# Biased random walk and the Nernst–Einstein relation

## Statement

A particle hops between equivalent sites along a line, with spacing $a$ between neighbouring sites. Without a force it hops at rate $w$ to the right and at rate $w$ to the left, so its total jump rate is $2w$. A constant force $F$, counted positive to the right, changes the two rates to

$$w_\pm = w\,e^{\pm u},\qquad u=\frac{Fa}{2kT},$$

where $k$ is the Boltzmann constant and $T$ the temperature. The drift velocity $v$ is the growth rate of the mean position. The spreading coefficient $D_F$ is half the growth rate of the variance of the position. Then

$$v = 2wa\,\sinh u,\qquad D_F = wa^2\cosh u .$$

With $D=wa^2$, the spreading coefficient at zero force, the drift for $|F|a\ll kT$ becomes

$$v \simeq \frac{D F}{kT},\qquad \frac{v}{DF/kT}-1=\frac{\sinh u}{u}-1=\frac{u^2}{6}+O(u^4).$$

The linear law is the Nernst–Einstein relation. For an ion of charge $q$ in a field $E$ the force is $F=qE$, and the mobility $\mu=v/E$ is $\mu=qD/kT$. Independent ions of concentration $c$ carry the current density $cqv$, so their conductivity is $\sigma=cq^2D/kT$.

Two further relations follow from the formulas for $v$ and $D_F$ and hold for every $F$ in this model:

$$\frac{v}{D_F}=\frac{2}{a}\tanh u,\qquad \frac{dv}{dF}=\frac{D_F}{kT}.$$

The second says that the differential mobility obeys the Nernst–Einstein relation with the spreading coefficient taken at the same force.

## Premises of the model

**Rates.** The force adds $-Fx$ to the potential energy. The saddle point lies midway between two sites, so the force lowers the forward barrier by $Fa/2$ and raises the backward barrier by $Fa/2$. With Boltzmann factors for the barriers and a prefactor that does not depend on $F$, this gives $w_\pm=we^{\pm u}$. The ratio $w_+/w_-=e^{Fa/kT}$ is the detailed-balance ratio for two sites whose energies differ by $Fa$.

**No memory.** Each jump is independent of the earlier ones. At $F=0$ the displacements $s_i=\pm a$ then have zero mean and $\langle s_is_j\rangle=0$ for $i\neq j$. The mean square displacement is $a^2$ times the mean number of jumps, so the correlation factor is 1.

**Geometry.** In a crystal, $x$ is the position along the force and $a$ the distance between successive planes of sites. The rates $w_\pm$ are then the total rates from a site to the next plane on either side, taken as equal for all sites.

## Size of the nonlinear term

The series

$$\frac{\sinh u}{u}-1=\sum_{m\ge1}\frac{u^{2m}}{(2m+1)!}$$

has no negative terms, so $u^2/6$ is a lower bound. Since $(2m+1)(2m)(2m-1)\ge 6$, each term is at most $\frac{u^2}{6}\,\frac{u^{2m-2}}{(2m-2)!}$. Summation gives

$$\frac{u^2}{6}\le\frac{\sinh u}{u}-1\le\frac{u^2}{6}\cosh u .$$

The summation encloses the relative excess of the drift over the linear law between two bounds, and all three are plotted against $u$, the only parameter that enters. The curves merge for small $u$. Towards $u=2$ they separate, and the full result stays much closer to the lower bound $u^2/6$ than to the upper one.

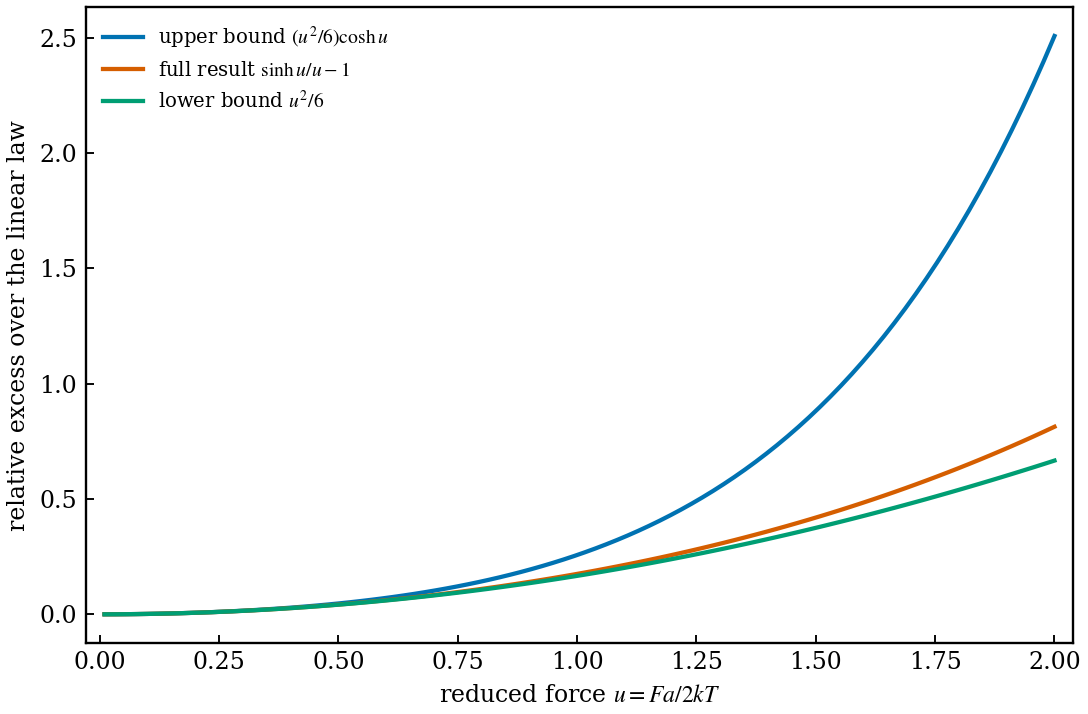

| $u$ | $\sinh u/u-1$ | $u^2/6$ | $D_F/D=\cosh u$ |
|---|---|---|---|
| 1/10 | 0.00167 | 0.00167 | 1.005 |
| 1/2 | 0.0422 | 0.0417 | 1.128 |
| 1 | 0.175 | 0.167 | 1.543 |
| 2 | 0.813 | 0.667 | 3.762 |

## Example: Li⁺ in a reverse-biased silicon diode

Consider a one-sided n⁺p junction at 300 K with acceptor density 10¹⁵ cm⁻³ on the p side. The total potential drop, built-in plus applied, is $\psi=$ 100 V and is taken to lie wholly across the depleted p side. The compiled static dielectric constant of silicon is 11.7 at this temperature (Ioffe Institute). The Li⁺ ions are dilute, and their charge is left out of the space charge.

Let $x$ run from the junction into the p side, with depletion width $W$, acceptor density $N$ and permittivity $\varepsilon$. Poisson's equation $dE/dx=-eN/\varepsilon$ with $E(W)=0$ gives $E=E_0(1-x/W)$ and $E_0=eNW/\varepsilon$. Integration gives $\psi=E_0W/2$, hence

$$E_0=\sqrt{\frac{2eN\psi}{\varepsilon}},\qquad W=\sqrt{\frac{2\varepsilon\psi}{eN}} .$$

The values are $E_0=$ 1.76 × 10⁵ V/cm and $W=$ 11.4 µm. The field points into the p side and drives the positive ion there.

For the hopping model, take an assumed plane spacing $a=$ 0.25 nm and an assumed rate $w=$ 40 s⁻¹. The force on the ion is taken as $F=eE_0$, with $E_0$ the macroscopic field at the junction. The model then gives:

- reduced force: $u=$ 0.0850
- zero-force coefficient: $D=$ 2.50 × 10⁻¹⁴ cm²/s
- drift velocity from the full formula: $v=$ 1.7028 nm/s
- drift velocity from the linear law: $DF/kT=$ 1.7008 nm/s
- relative excess of the full value: 0.00121, with leading term $u^2/6=$ 0.00121
- relative increase of the spreading coefficient: $D_F/D-1=$ 0.00362

The excess would reach 1/100 at $u=$ 0.245. For the same $a$ and $T$ this corresponds to a field of 5.06 × 10⁵ V/cm, which is larger than $E_0$.

For an ion that starts at a known site, the mean displacement $vt$ equals the standard deviation $\sqrt{2D_Ft}$ at $t=2D_F/v^2$. The displacement is then

$$x_*=\frac{2D_F}{v}=a\coth u .$$

Here $x_*=$ 2.95 nm. The field falls by the fraction $x_*/W=$ 2.59 × 10⁻⁴ over this distance, which is less than 1/100. The calculation of $x_*$ treats the field as constant at $E_0$.

## First derivation: moments at a fixed time

Let $P_n(t)$ be the probability that the particle is at site $n$, with $x=na$ and a start at $n=0$. Gain from the two neighbours and loss from the site itself give the master equation

$$\frac{dP_n}{dt}=w_+P_{n-1}+w_-P_{n+1}-(w_++w_-)P_n .$$

The number of jumps up to time $t$ has a Poisson distribution with mean $(w_++w_-)t$. Since $|n|$ cannot exceed this number, all moments of $n$ are finite and the sums below may be shifted term by term.

**Mean.** Multiply by $n$ and sum over all sites. A forward jump changes $n$ by $+1$ and a backward jump by $-1$, so

$$\frac{d\langle n\rangle}{dt}=w_+-w_- .$$

**Second moment.** A forward jump changes $n^2$ by $2n+1$, and a backward jump changes it by $-2n+1$. Therefore

$$\frac{d\langle n^2\rangle}{dt}=2(w_+-w_-)\langle n\rangle+w_++w_- .$$

**Variance.** The derivative of $\langle n\rangle^2$ is $2\langle n\rangle(w_+-w_-)$. Subtracting it leaves

$$\frac{d}{dt}\left(\langle n^2\rangle-\langle n\rangle^2\right)=w_++w_- .$$

**Velocity and spreading.** Restore the length $a$ and insert the rates:

$$v=a(w_+-w_-)=wa(e^u-e^{-u})=2wa\sinh u,$$

$$D_F=\frac{a^2}{2}(w_++w_-)=\frac{wa^2}{2}(e^u+e^{-u})=wa^2\cosh u .$$

**Linear law.** At $F=0$ the second formula gives $D=wa^2$. The first can be written as

$$v=2wa\,u\,\frac{\sinh u}{u}=\frac{wa^2F}{kT}\,\frac{\sinh u}{u}=\frac{DF}{kT}\left(1+\frac{u^2}{6}+O(u^4)\right).$$

This proves the statement, including the relative error. $\square$

## Second derivation: times to cover a fixed distance

Let $F>0$, so that $w_+>w_-$. Instead of the position at a given time, consider the time $\theta$ needed to reach the next site to the right for the first time. Write $\Gamma=w_++w_-$, $\Delta=w_+-w_-$ and $G(s)=\langle e^{-s\theta}\rangle$ for $s\ge0$.

**Equation for $G$.** The wait before the first jump is exponentially distributed with rate $\Gamma$ and contributes the factor $\Gamma/(\Gamma+s)$. With probability $w_+/\Gamma$ the jump goes forward and the target is reached. With probability $w_-/\Gamma$ it goes backward. Two sites must then be gained, which takes two independent times distributed like $\theta$. Hence

$$w_-G^2-(\Gamma+s)G+w_+=0 .$$

The root that tends to zero for $s\to\infty$ is

$$G(s)=\frac{\Gamma+s-\sqrt{(\Gamma+s)^2-4w_+w_-}}{2w_-} .$$

At $s=0$ the square root equals $\Delta$, so $G(0)=1$ and the next site is reached with probability 1.

**Mean and variance of the time.** Differentiating the quadratic equation once at $s=0$ gives $G'(0)=-1/\Delta$. Differentiating it twice gives

$$G''(0)=\frac{2}{\Delta^2}+\frac{2w_-}{\Delta^3}.$$

The mean $\tau=-G'(0)$ and the variance $\sigma_\theta^2=G''(0)-\tau^2$ are therefore

$$\tau=\frac1\Delta,\qquad \sigma_\theta^2=\frac{\Delta+2w_-}{\Delta^3}=\frac{\Gamma}{\Delta^3}.$$

**From times to positions.** Let $M(t)$ be the rightmost site reached by time $t$. Its successive increases are separated by independent times distributed like $\theta$. Renewal theory, for waiting times of finite variance, gives for $t\to\infty$

$$\frac{\langle M\rangle}{t}\to\frac1\tau,\qquad \frac{\mathrm{Var}\,M}{t}\to\frac{\sigma_\theta^2}{\tau^3}.$$

The position is $n=M-Y$, where $Y\ge0$ is the distance behind the record. $Y$ rises by 1 at rate $w_-$ and, when positive, falls by 1 at rate $w_+$. Its stationary distribution is geometric with ratio $w_-/w_+<1$ and has a finite second moment.

A copy of $Y$ started from the stationary distribution and driven by the same jumps never lies below $Y$, which starts at zero. Thus $\langle Y^2\rangle$ stays bounded. By the Cauchy–Schwarz inequality the covariance of $M$ and $Y$ grows no faster than $\sqrt t$. After division by $t$, the mean and variance of $n$ have the same limits as those of $M$:

$$v=\frac a\tau=a\Delta=2wa\sinh u,$$

$$D_F=\frac{a^2\sigma_\theta^2}{2\tau^3}=\frac{a^2\Gamma}{2}=wa^2\cosh u .$$

Reflection of the $x$ axis gives the same formulas for $F<0$.

**Linear law.** The rates obey $dw_\pm/dF=\pm(a/2kT)\,w_\pm$. Differentiating $v=a(w_+-w_-)$ therefore gives

$$\frac{dv}{dF}=\frac{a^2}{2kT}(w_++w_-)=\frac{D_F}{kT}.$$

As $F\to0^+$, $v\to0$ and $D_F\to wa^2=D$. Integration from zero force, with $u'=F'a/2kT$, yields

$$v=\frac{D}{kT}\int_0^F\left(1+\frac{u'^2}{2}+O(u'^4)\right)dF'=\frac{DF}{kT}\left(1+\frac{u^2}{6}+O(u^4)\right).$$

The correction to the drift is thus one third of the leading relative correction to the spreading coefficient, $u^2/2$. $\square$

## What each route assumes

**Both routes** assume a uniform and constant force, a constant temperature, equivalent sites on an unbounded line, jumps to nearest neighbours, independent particles and jumps without memory. Both use the rates $we^{\pm u}$, and hence a saddle point midway between sites.

**The first route** assumes a known starting site. It needs no long-time limit: the growth rates of mean and variance hold at every $t>0$. It covers either sign of $F$ and also $F=0$, so it gives $D$ directly.

**The second route** assumes $F\ne0$, because $\tau=1/\Delta$ diverges at zero force. It uses the renewal limits and so gives $v$ and $D_F$ as long-time growth rates. It obtains $D$ as the limit of $D_F$ for vanishing force.

**The midway saddle** fixes the order of the error. If the saddle lies at a fraction $\lambda$ of the spacing to the right of each site, the rates are $w_+=we^{2\lambda u}$ and $w_-=we^{-2(1-\lambda)u}$. Then

$$v=2wa\,e^{(2\lambda-1)u}\sinh u=\frac{DF}{kT}\left[1+(2\lambda-1)u+O(u^2)\right].$$

The Nernst–Einstein relation survives as the limit of small force, since it rests on the ratio $w_+/w_-=e^{Fa/kT}$. The relative error is now of first order in $u$ unless $\lambda=1/2$.